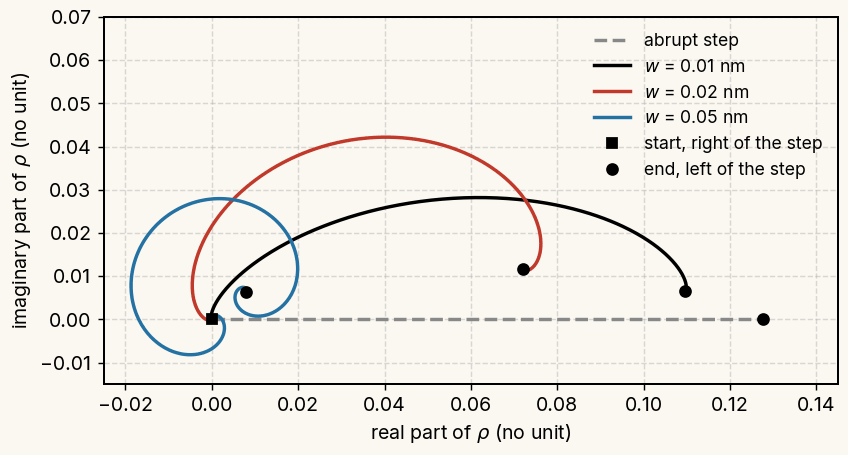

Read each curve as a chain of tiny arrows. An electron meets a smooth potential step from the left, in a free-electron model of an aluminium/copper contact at normal incidence. The step is assembled from right to left, and each added slice contributes one arrow to the reflection amplitude $\rho$. The squared distance from the square to an end dot is the reflection probability $R$.

**1. Length: how much is reflected locally.** A slice that changes the local wave number $K$ by $dK$ adds an arrow of length $dK/2K$, to within 2 %. The width parameter $w$ of the step drops out. Every path therefore has nearly the same total length,

$$\tfrac12\ln\frac{k_1}{k_2}=\tfrac12\ln\frac{17.52}{13.55}\approx0.128,$$

where $k_1$ and $k_2$ are the wave numbers far left and far right. Compare the grey line. The blue curve is that line wound up: smoothing has removed almost none of the local reflection.

**2. Direction: the phase.** An arrow's angle is the round-trip phase between its slice and the step's centre. At the centre this phase is zero, so the arrow points right: that is the top of each arch. The 10–90 % rise spans $4.4w$, over which the path turns by about $2K\cdot4.4w$. With $K\approx15.7$ nm⁻¹ at the centre, this is 1.4 rad for black and 6.9 rad for blue, more than a full turn.

**3. Intermediate points: unfinished steps.** Any point on a curve gives the reflection of a step cut off there, with the potential held constant further left. Measure the distance from the square to blue's top, then to its end dot, and square both. The half-built step reflects about eight times more than the complete one. The second half of the step supplies the arrows that bring the path back.

Reflection thus nearly vanishes by cancellation, and cancellation depends on shape as well as width. A profile with the same $w$ in its exponential tails, but a jump in curvature at the centre, gives $R=1.4\times10^{-3}$. Set that beside the square of blue's final distance.